Follow one electron trap in the gate oxide of a transistor from the moment it emits its electron. It is now neutral, in atomic arrangement N, and the drain current is high. From N it can capture an electron at $c=200\ \mathrm{s^{-1}}$, which ends the high-current dwell, or rearrange at $a=17.4\ \mathrm{s^{-1}}$ into a second neutral form, M. The current is the same in M, but the only way out is back to N, at $b=1.7\ \mathrm{s^{-1}}$. The curves solve this three-state model with illustrative rates, constant at fixed bias and temperature.

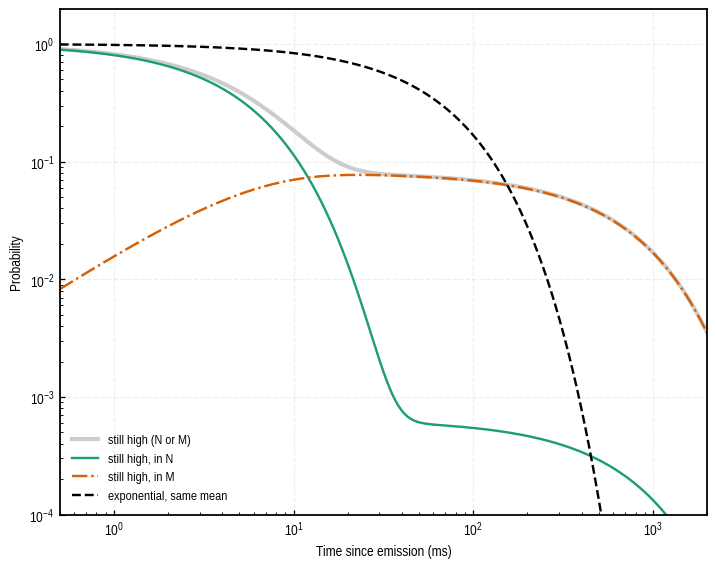

Only a trap in N can end the dwell. If $n(t)$ is the probability that the trap is still high and in N (teal), and $S(t)$ the probability that it is still high at all (grey), the exit rate at age $t$ is

$$h(t)=c\,\frac{n(t)}{S(t)}.$$

On the logarithmic axis, the vertical gap between grey and teal therefore shows how far the exit rate has fallen below $c$. The curves start almost together. Where teal crosses orange, a surviving trap is equally likely to be in N or M, and $h$ has dropped to $100\ \mathrm{s^{-1}}$.

Further right, teal bends sharply. Before the bend, a trap found in N has most likely never left it; beyond, it has almost certainly been to M and returned. The gap then stays constant. At 100 ms, the readings $5.5\times10^{-4}$ and $0.07$ give $h\approx1.6\ \mathrm{s^{-1}}$. The dashed curve, a single exponential with the same mean dwell, keeps one exit rate at every age.

The constant gap does not mean that N and M have equilibrated. Exchange between them alone would put $b/(a+b)\approx9\,\%$ of the survivors in N; the gap gives about $0.8\,\%$. Capture removes most returning traps before they can rearrange again. The survivors have a steady composition, set by exchange and loss together.